# Thermal-spike scaling of chemical sputtering

## Statement

The thermal-spike model treats chemical sputtering as the release, by an ion impact, of a reaction product that is already bound to the surface. In this model the ion acts as a source of heat, and the product leaves by thermal desorption while that heat spreads into the solid. The yield is the mean number of product molecules released per ion. For a point source on a cold surface it is

$$Y_0=A\,\frac{fN_s}{D}\left(\frac{kQ}{CU}\right)^{4/3},\qquad A=\frac{2^{4/3}\,\Gamma(4/3)}{8\pi}. \tag{1}$$

Here $Q$ is the heat released by one ion, $C$ the heat capacity per volume, $D$ the thermal diffusivity and $N_s$ the number of product molecules per unit **area**. The desorption energy per molecule is $U$, the desorption prefactor is $f$, Boltzmann's constant is $k$, and $\Gamma$ is the gamma function. The constant is $A$ = 0.0895.

Equation (1) rests on five premises.

1. **Point source.** The solid fills the half-space $z\ge 0$. The heat $Q$ appears at time $t=0$ at the origin, which lies on the surface. The distance from the $z$ axis is $r$.
2. **Linear conduction.** A local temperature $T$ obeys $\partial T/\partial t=D\nabla^2T$, with constant $C$ and $D$. The thermal conductivity is $\kappa=CD$. No heat crosses the surface.
3. **Cold surface.** The temperature before the impact is set to zero, and each ion is treated by itself.
4. **First-order desorption.** A bound molecule leaves with probability $f\exp(-U/kT)$ per unit time, where $T$ is the surface temperature at its position and $f$ and $U$ are constants. It does not return, and it takes no heat from the solid.
5. **No depletion.** The density of bound product stays at $N_s$ throughout the spike.

Problems 1 to 3 prove equation (1), and Problem 4 finds the temperatures at which the product leaves. Problems 5 and 6 lift premises 5 and 1 in turn. Problem 7 couples the yield to the supply of etchant. Problems 8 and 9 apply the results to the release of SiBr₂ from a model of brominated silicon.

## Problem 1. The temperature field

Show that premises 1 to 3 are met by

$$T(r,z,t)=\frac{2Q}{C\,(4\pi Dt)^{3/2}}\exp\left(-\frac{r^2+z^2}{4Dt}\right). \tag{2}$$

**Solution.** Write $R^2=r^2+z^2$. Differentiation of (2) gives

$$\frac{\partial T}{\partial t}=\left(\frac{R^2}{4Dt^2}-\frac{3}{2t}\right)T,\qquad \nabla^2T=\left(\frac{R^2}{4D^2t^2}-\frac{3}{2Dt}\right)T,$$

so the heat equation is satisfied. The normal derivative is $\partial T/\partial z=-zT/(2Dt)$. It vanishes at $z=0$, so no heat crosses the surface.

The heat stored in the half-space is a product of two Gaussian integrals:

$$\int_0^\infty 2\pi r\,e^{-r^2/4Dt}\,dr=4\pi Dt,\qquad \int_0^\infty e^{-z^2/4Dt}\,dz=\tfrac12(4\pi Dt)^{1/2}.$$

Multiplying them by $C$ and by the prefactor in (2) gives $C\int T\,dV=Q$ at every $t>0$. The factor 2 in (2) cancels the factor $\tfrac12$ of the depth integral: the heat is confined to one side of the surface.

At any fixed $R>0$, the temperature tends to zero as $t\to0$, while the stored heat remains $Q$. The initial state is therefore a cold solid with the heat $Q$ concentrated at the origin.

## Problem 2. The scales of the spike and the exponent 4/3

Define a length and a time by

$$L=\left(\frac{2kQ}{CU}\right)^{1/3},\qquad t_0=\frac{L^2}{4\pi D}. \tag{3}$$

Show that the yield has the form $Y_0=N_sL^2\,ft_0\,J$, where $J$ is a pure number, and deduce its dependence on $Q$, $U$, $C$ and $D$.

**Solution.** By premises 4 and 5, the number of molecules released per unit area and time is $N_sf\exp(-U/kT)$. The yield is its integral over the surface and over time:

$$Y_0=N_sf\int_0^\infty dt\int_0^\infty 2\pi r\,dr\,\exp\left[-\frac{U}{kT(r,0,t)}\right]. \tag{4}$$

Introduce $\rho=r/L$ and $\tau=t/t_0$. From (3), $4\pi Dt=L^2\tau$ and $r^2/4Dt=\pi\rho^2/\tau$, while $2Q/C=UL^3/k$. At the surface, equation (2) becomes

$$\frac{U}{kT}=\tau^{3/2}\,e^{\pi\rho^2/\tau}. \tag{5}$$

Setting $\rho=0$ and $\tau=1$ gives the meaning of the scales. The time $t_0$ is the time at which the impact point has cooled to $U/k$, and $L$ is the diffusion length $(4\pi Dt)^{1/2}$ at that moment.

No parameter of the ion or of the solid remains on the right of (5). Substitution in (4) gives

$$Y_0=N_sL^2\,ft_0\,J,\qquad J=\int_0^\infty d\tau\int_0^\infty 2\pi\rho\,d\rho\,\exp\left(-\tau^{3/2}e^{\pi\rho^2/\tau}\right). \tag{6}$$

The factor $N_sL^2$ counts the molecules in the heated area, and $ft_0$ counts the desorption attempts that each makes while the area is hot. Both $L^2$ and $t_0$ are proportional to $Q^{2/3}$. Their product is

$$L^2t_0=\frac{L^4}{4\pi D}=\frac{1}{4\pi D}\left(\frac{2kQ}{CU}\right)^{4/3}. \tag{7}$$

This is the scaling of equation (1), provided that $J$ is finite, which Problem 3 establishes. The dimensions agree: $kQ/CU$ is a volume, its power $4/3$ is a length to the fourth power, and $fN_s/D$ is the inverse of a length to the fourth power.

## Problem 3. The release rate and the prefactor

Show that the number of molecules released per unit time is

$$\frac{dY_0}{dt}=N_sL^2f\,\tau\,E_1\!\left(\tau^{3/2}\right),\qquad E_1(x)=\int_x^\infty\frac{e^{-v}}{v}\,dv. \tag{8}$$

Prove that $J=\tfrac12\Gamma(4/3)$, and find the time at which the release rate peaks.

**Solution.** At fixed $\tau$ put $s=\pi\rho^2/\tau$, so that $2\pi\rho\,d\rho=\tau\,ds$. Also put $x=\tau^{3/2}$, which is the value of $U/kT$ at the impact point. With the further substitution $v=xe^s$, for which $ds=dv/v$, the inner integral of (6) is

$$\tau\int_0^\infty\exp(-xe^s)\,ds=\tau\int_x^\infty\frac{e^{-v}}{v}\,dv=\tau E_1(x).$$

Multiplication by $N_sL^2f$ gives (8).

For the time integral, $\tau=x^{2/3}$ gives $\tau\,d\tau=\tfrac23x^{1/3}dx$. The integrand is positive, so the order of the integrations over $x$ and $v$ may be exchanged:

$$J=\frac23\int_0^\infty x^{1/3}E_1(x)\,dx=\frac23\int_0^\infty\frac{e^{-v}}{v}\left(\int_0^v x^{1/3}dx\right)dv.$$

The integral in parentheses is $\tfrac34v^{4/3}$. Hence

$$J=\frac12\int_0^\infty v^{1/3}e^{-v}\,dv=\frac12\,\Gamma(4/3), \tag{9}$$

or $J$ = 0.446. Equations (6), (7) and (9) combine to

$$Y_0=\frac{\Gamma(4/3)}{8\pi}\,\frac{fN_s}{D}\left(\frac{2kQ}{CU}\right)^{4/3},$$

which is equation (1). Doubling $Q$ multiplies the yield by $2^{4/3}$ = 2.52, and doubling $U$ divides it by the same factor. In terms of the conductivity, $Y_0\propto\kappa^{-1}C^{-1/3}$ at fixed $Q$, $U$, $f$ and $N_s$.

The derivative of $\tau E_1(\tau^{3/2})$ with respect to $\tau$ is $E_1(x)-\tfrac32e^{-x}$. It vanishes where $e^xE_1(x)=\tfrac32$. The function

$$e^xE_1(x)=\int_0^\infty\frac{e^{-u}}{x+u}\,du$$

falls monotonically from infinity to zero, so there is a single root, at $x$ = 0.198. The release rate therefore rises until $t/t_0$ = 0.340 and falls afterwards.

## Problem 4. The temperatures at which the product leaves

Let $y=U/kT$ be evaluated at the place and time at which a molecule desorbs. Show that the released molecules have the normalised distribution

$$p(y)=\frac{y^{1/3}e^{-y}}{\Gamma(4/3)}, \tag{10}$$

whatever the value of $Q$. Show also that the law $Y_0\propto Q^{4/3}$ survives when the Arrhenius rate is replaced by another function of the local temperature.

**Solution.** Let $M$ be the surface area hotter than a chosen temperature $T=U/ky$, integrated over time. By (5), that area is the disc in which $\pi\rho^2<\tau\ln(y/\tau^{3/2})$. The disc exists for $\tau<y^{2/3}$. With $\tau=y^{2/3}u$ and $\int_0^1u\ln(1/u)\,du=\tfrac14$,

$$M=L^2t_0\int_0^{y^{2/3}}\tau\ln\frac{y}{\tau^{3/2}}\,d\tau=\frac38\,L^2t_0\,y^{4/3}=\frac{3}{32\pi D}\left(\frac{2Q}{CT}\right)^{4/3}. \tag{11}$$

The part of the surface history with values between $y$ and $y+dy$ has the measure $dM=\tfrac12L^2t_0\,y^{1/3}dy$. It contributes

$$dY_0=N_sfe^{-y}\,dM=\tfrac12N_sL^2\,ft_0\,y^{1/3}e^{-y}\,dy.$$

Integration over $y$ reproduces (9) by a second route, and division by $Y_0$ gives (10).

The mean of $y$ is $\Gamma(7/3)/\Gamma(4/3)=\tfrac43$. The harmonic mean of the temperature at desorption is therefore

$$T_e=\left\langle\frac1T\right\rangle^{-1}=\frac{3U}{4k}. \tag{12}$$

The fraction released at temperatures above $U/k$ is $\int_0^1p\,dy$ = 0.492. A larger $Q$ thus increases the area and the duration of the release and leaves its distribution over temperature unchanged.

For a general rate $\nu(T)$ per molecule, weight each temperature interval with $|dM/dT|$ from (11):

$$Y_0=\frac{N_s}{8\pi D}\left(\frac{2Q}{C}\right)^{4/3}\int_0^\infty\nu(T)\,T^{-7/3}\,dT. \tag{13}$$

The integral does not contain $Q$. Whenever it converges, the yield is proportional to $Q^{4/3}/D$, so the exponent follows from the conduction of heat. For $\nu=f\exp(-U/kT)$ the integral equals $f(k/U)^{4/3}\Gamma(4/3)$, and (13) returns to (1).

## Problem 5. Depletion of the product layer

Drop premise 5. Let the molecules be immobile on the surface, and let none be replaced during the spike. Prove that the yield $Y$ then obeys

$$\eta(\Phi_0)\,Y_0\le Y\le Y_0,\qquad \eta(\Phi)=\frac{1-e^{-\Phi}}{\Phi},\qquad \Phi_0=\Gamma(5/3)\,ft_0. \tag{14}$$

Find a range of $Q$ in which depletion lowers the yield by no more than a fraction $\varepsilon$.

**Solution.** The local density $N$ of bound product follows $\partial N/\partial t=-Nf\exp(-U/kT)$, starting from $N_s$. After the spike it is $N_se^{-\Phi}$, where the exposure $\Phi$ is the time integral of the rate:

$$\Phi(\rho)=ft_0\int_0^\infty\exp\left(-\tau^{3/2}e^{\pi\rho^2/\tau}\right)d\tau.$$

With $dS$ the element of surface area, the yields with and without depletion are

$$Y=N_s\int\left(1-e^{-\Phi}\right)dS=N_s\int\eta(\Phi)\,\Phi\,dS,\qquad Y_0=N_s\int\Phi\,dS.$$

The ratio $Y/Y_0$ is thus the mean of $\eta$ over the surface, taken with the weight $\Phi$.

At each $\tau$ the integrand of $\Phi$ decreases with $\rho$. The exposure is therefore largest at the impact point, where

$$\Phi_0=ft_0\int_0^\infty e^{-\tau^{3/2}}d\tau=\tfrac23\,\Gamma(2/3)\,ft_0=\Gamma(5/3)\,ft_0.$$

The representation $\eta(\Phi)=\int_0^1e^{-\Phi u}du$ shows that $\eta$ decreases from $\eta(0)=1$. At each point of the surface $\eta(\Phi_0)\le\eta(\Phi)\le1$, and the weighted mean lies between the same limits. This proves (14).

The exposure is $ft_0$ times a fixed function of $\rho$. Raising $ft_0$ leaves the normalised weight unchanged and lowers $\eta$ at each $\rho$. Since $t_0\propto Q^{2/3}$, the ratio $Y/Y_0$ falls as $Q$ rises, and the depleted yield grows more slowly than $Q^{4/3}$. Equation (1) is recovered in the limit $ft_0\to0$.

Finally, $e^{-\Phi u}\ge1-\Phi u$ gives $\eta(\Phi_0)\ge1-\Phi_0/2$. The fractional loss is at most $\varepsilon$ if $\Phi_0\le2\varepsilon$. By (3), this sufficient condition reads

$$Q\le Q_\varepsilon=\frac{CU}{2k}\left[\frac{8\pi D\varepsilon}{\Gamma(5/3)\,f}\right]^{3/2}. \tag{15}$$

## Problem 6. A source of finite width

Restore premise 5 and replace the point source by the initial temperature

$$T(R,0)=T_p\,e^{-\pi R^2/w^2},\qquad T_p=\frac{2Q}{Cw^3},$$

where the width $w$ is independent of $Q$. Show that the yield is

$$Y_w=Y_0\,G(x_1),\qquad G(x_1)=\frac{\Gamma(4/3,x_1)-x_1^{4/3}E_1(x_1)}{\Gamma(4/3)}, \tag{16}$$

with $x_1=(w/L)^3=U/kT_p$ and $\Gamma(a,x)=\int_x^\infty v^{a-1}e^{-v}dv$. Find the local exponent $m=d\ln Y_w/d\ln Q$.

**Solution.** The initial profile is the field (2) at the time $t_1=w^2/4\pi D$. It holds the heat $Q$, and its later history is that of the point source from $t_1$ onwards. The yield is therefore the integral of (8) from $\tau_1=(w/L)^2$ to infinity. The lower limit in the variable $x=\tau^{3/2}$ is $x_1$.

The exchange of integrations used in Problem 3 now gives

$$\frac23\int_{x_1}^\infty x^{1/3}E_1(x)\,dx=\frac12\int_{x_1}^\infty\left(v^{4/3}-x_1^{4/3}\right)\frac{e^{-v}}{v}\,dv=\frac12\left[\Gamma(4/3,x_1)-x_1^{4/3}E_1(x_1)\right].$$

Division by $J$ gives (16). The left-hand side shows that $G$ falls from 1 at $x_1=0$ to zero at large $x_1$, with the slope

$$G'(x_1)=-\frac{4\,x_1^{1/3}E_1(x_1)}{3\,\Gamma(4/3)}.$$

It reaches $\tfrac12$ at $x_1=x_h$, where $x_h$ = 0.498. The finite source therefore gives more than half of the point-source yield when $Q$ exceeds

$$Q_h=\frac{CUw^3}{2k\,x_h}. \tag{17}$$

At fixed $w$, the parameter $x_1$ is proportional to $1/Q$. Hence

$$m=\frac43-\frac{x_1G'(x_1)}{G(x_1)}=\frac43\,\frac{\Gamma(4/3,x_1)}{\Gamma(4/3,x_1)-x_1^{4/3}E_1(x_1)}. \tag{18}$$

This exponent exceeds $4/3$ for every $x_1>0$ and tends to $4/3$ as $x_1\to0$. Finite width and depletion thus shift the exponent in opposite directions. The point-source premise corresponds to $w\ll L$, and the premise of no depletion to $ft_0\ll1$.

## Problem 7. Steady etching with a supply of bromine

A silicon surface receives a flux $j_i$ of ions and a flux $j_n$ of bromine atoms. A fraction $\theta$ of it is covered by SiBr₂, so that $N_s=\theta N_{\rm sat}$, where $N_{\rm sat}$ is the density of a full layer. Take the following premises. Bromine sticks with probability $\sigma$ on the uncovered fraction. Every two adsorbed atoms form one bound SiBr₂ molecule. Thermal spikes are the sole means of removal, and each ion meets a uniform layer of the mean coverage.

Let $Y_{\rm sat}$ be the yield (1) for a full layer, and $n_{\rm Si}$ the number of silicon atoms per volume. Show that the steady coverage and the etch rate are

$$\theta=\frac{\sigma j_n}{\sigma j_n+2Y_{\rm sat}j_i},\qquad v_{\rm etch}=\frac{\theta\,Y_{\rm sat}\,j_i}{n_{\rm Si}}, \tag{19}$$

and find how the etch rate varies with $Q$ at fixed fluxes.

**Solution.** Equation (1) is linear in $N_s$, so the yield at coverage $\theta$ is $\theta Y_{\rm sat}$. Each released molecule carries two bromine atoms. In the steady state, adsorption balances removal:

$$\sigma j_n(1-\theta)=2\,\theta\,Y_{\rm sat}\,j_i.$$

Solving for $\theta$ gives the first part of (19). Each molecule also carries one silicon atom. The silicon flux leaving the surface is $\theta Y_{\rm sat}j_i$, and division by $n_{\rm Si}$ gives the speed at which the surface recedes.

The two parts of (19) combine to

$$\frac{1}{n_{\rm Si}v_{\rm etch}}=\frac{1}{Y_{\rm sat}j_i}+\frac{2}{\sigma j_n}.$$

The first term on the right makes up the fraction $\theta$ of the sum, and the second is independent of $Q$. Therefore

$$\frac{d\ln v_{\rm etch}}{d\ln Q}=\theta\,\frac{d\ln Y_{\rm sat}}{d\ln Q}=\frac43\,\theta. \tag{20}$$

The etch rate follows the $4/3$ law as $\theta\to1$. As $\theta\to0$ it tends to the supply limit $\sigma j_n/(2n_{\rm Si})$, which does not depend on $Q$.

## Problem 8. The spike in a model of brominated silicon

Represent brominated silicon by a uniform half-space that carries a full layer of SiBr₂. All the parameters in the following table are assumed. The results that rest on them are those of the model.

| Assumed parameter | Value |
|---|---|
| Desorption energy $U$ of SiBr₂ | 1 eV |
| Desorption prefactor $f$ | 10¹² s⁻¹ |
| Density $N_{\rm sat}$ of the full layer | 5 × 10¹⁴ cm⁻² |
| Heat capacity per volume $C$ | 2 × 10⁶ J m⁻³ K⁻¹ |
| Conductivity $\kappa$ of the bombarded solid | 1 W m⁻¹ K⁻¹ |

Each ion releases $Q$ = 100 eV as heat. As a condition for using a lattice temperature, require that the spike outlast the shortest vibrational period of the Debye model: $t_0>t_D=h/k\Theta_D$, with $h$ Planck's constant. Compiled values for crystalline silicon are a Debye temperature $\Theta_D$ = 645 K (Råsander 2015) and a thermal conductivity of 130 W m⁻¹ K⁻¹ (Ioffe Institute).

Find the scales of the spike. Test the condition for the assumed conductivity and for that of the crystal.

**Solution.** The length in (3) does not involve the conductivity. It is $L$ = 1.11 nm, and the area $L^2$ holds on average $N_{\rm sat}L^2$ = 6.20 molecules.

The Debye period is $t_D$ = 74.4 fs. Since $t_0=CL^2/4\pi\kappa$, the condition $t_0>t_D$ is an upper limit on the conductivity,

$$\kappa<\frac{CL^2}{4\pi t_D},$$

and this limit is 2.65 W m⁻¹ K⁻¹. The conductivity of the crystal exceeds it. Combined with the assumed $C$ and $U$, that conductivity would give $t_0$ = 1.52 fs, which is shorter than $t_D$.

The assumed conductivity gives $D$ = 0.500 nm²/ps and $t_0$ = 197 fs. It meets the condition and is used from here on. By Problem 3, the release of SiBr₂ peaks 67.1 fs after the impact. By (12), the harmonic mean temperature at desorption is $T_e$ = 8700 K.

## Problem 9. Yield of SiBr₂ and etch rate

Use the model of Problem 8.

(a) Find the SiBr₂ yield of a full layer at $Q$ = 100 eV, and bound the effect of depletion. Find $Q_\varepsilon$ for $\varepsilon$ = 0.1.

(b) Tabulate the yield from $Q$ = 50 eV to 400 eV, for a point source and for a source of assumed width $w$ = 1 nm.

(c) Find the coverage and the etch rate for the point source at $Q$ = 100 eV, with $j_i$ = 10¹⁶ cm⁻² s⁻¹ and $j_n$ = 5 × 10¹⁷ cm⁻² s⁻¹. Take an assumed sticking probability $\sigma$ = 0.1 and an assumed atomic density $n_{\rm Si}$ = 5 × 10²² cm⁻³.

**Solution.** (a) The number of attempts per molecule is $ft_0$ = 0.197. Multiplying it by $N_{\rm sat}L^2$ and by $J$, as in (6), gives $Y_0$ = 0.546 molecules of SiBr₂ per ion. Their desorption energy $Y_0U$, which premise 4 leaves out of the heat balance, amounts to 0.546 % of $Q$.

The exposure at the impact point is $\Phi_0$ = 0.178, so that $\eta(\Phi_0)$ = 0.916. By (14), the yield with depletion lies between 0.500 and 0.546. Equation (15) gives $Q_\varepsilon$ = 119 eV. The given $Q$ is below this value, so the fractional loss through depletion is less than 0.1.

(b) The table follows from (3), (1), (14), (16) and (18). The yields $Y_0$ and $Y_w$ and the exponent $m$ refer to an undepleted layer. Every row meets the condition $t_0>t_D$.

| $Q$ (eV) | $L$ (nm) | $t_0$ (fs) | $Y_0$ | $\eta(\Phi_0)$ | $Y_w$ | $m$ |
|---|---|---|---|---|---|---|
| 50 | 0.884 | 124 | 0.217 | 0.946 | 0.0327 | 3.08 |
| 100 | 1.11 | 197 | 0.546 | 0.916 | 0.203 | 2.27 |
| 200 | 1.40 | 313 | 1.38 | 0.871 | 0.826 | 1.83 |
| 400 | 1.77 | 497 | 3.47 | 0.806 | 2.68 | 1.59 |

Across the table $Q$ rises by a factor of 8, and $Y_0$ by $8^{4/3}=16$. With depletion, Problem 5 places the factor between $16\,\eta$ and 16, where $\eta$ is taken from the last row. The mean exponent of the depleted point-source yield over this range therefore lies between $\tfrac43+\ln\eta/\ln8$ = 1.23 and $4/3$.

The source of finite width reaches half of the point-source yield at $Q_h$ = 146 eV, by (17). Its exponent falls from 3.08 in the first row to 1.59 in the last, approaching $4/3$ from above as $L$ outgrows $w$.

Compared with the point-source yield $Y_0$, a straight line of slope $4/3$ on logarithmic axes, the yield $Y_w$ of a source of width $w$ = 1 nm falls short most at small $Q$, and the lower bound $\eta(\Phi_0)Y_0$ for a depleted layer falls short most at large $Q$. The figure shows all three for a full layer, with $U$, $f$, $C$ and $\kappa$ fixed at the values of Problem 8. Depletion costs less than a fraction $\varepsilon$ = 0.1 of the point-source yield below $Q_\varepsilon$ = 119 eV, whereas $Y_w$ exceeds half of $Y_0$ only above $Q_h$ = 146 eV.

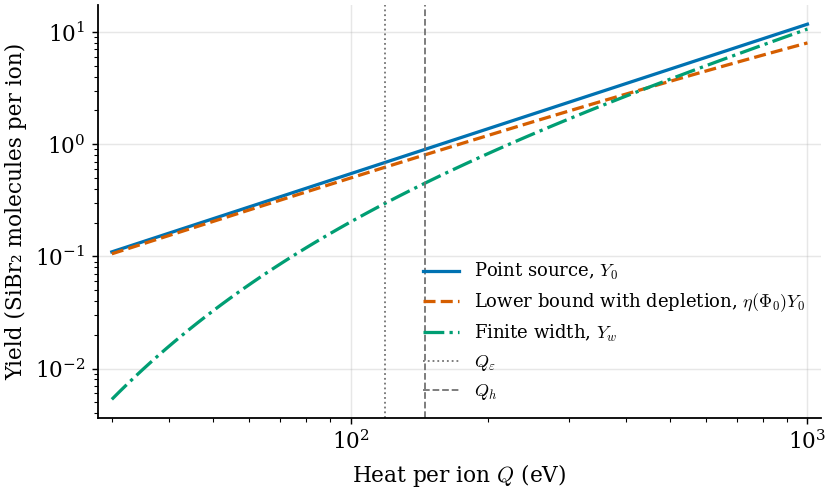

(c) The yield of the full layer is $Y_{\rm sat}$ = 0.546, from part (a). Equation (19) gives the coverage $\theta$ = 0.821, so each ion removes on average 0.448 silicon atoms as SiBr₂. The etch rate of the model is $v_{\rm etch}$ = 0.897 nm/s, below the supply limit of 5 nm/s. By (20), the $Q^{4/3}$ law of the single spike appears in this etch rate with the local exponent $\tfrac43\theta$ = 1.09.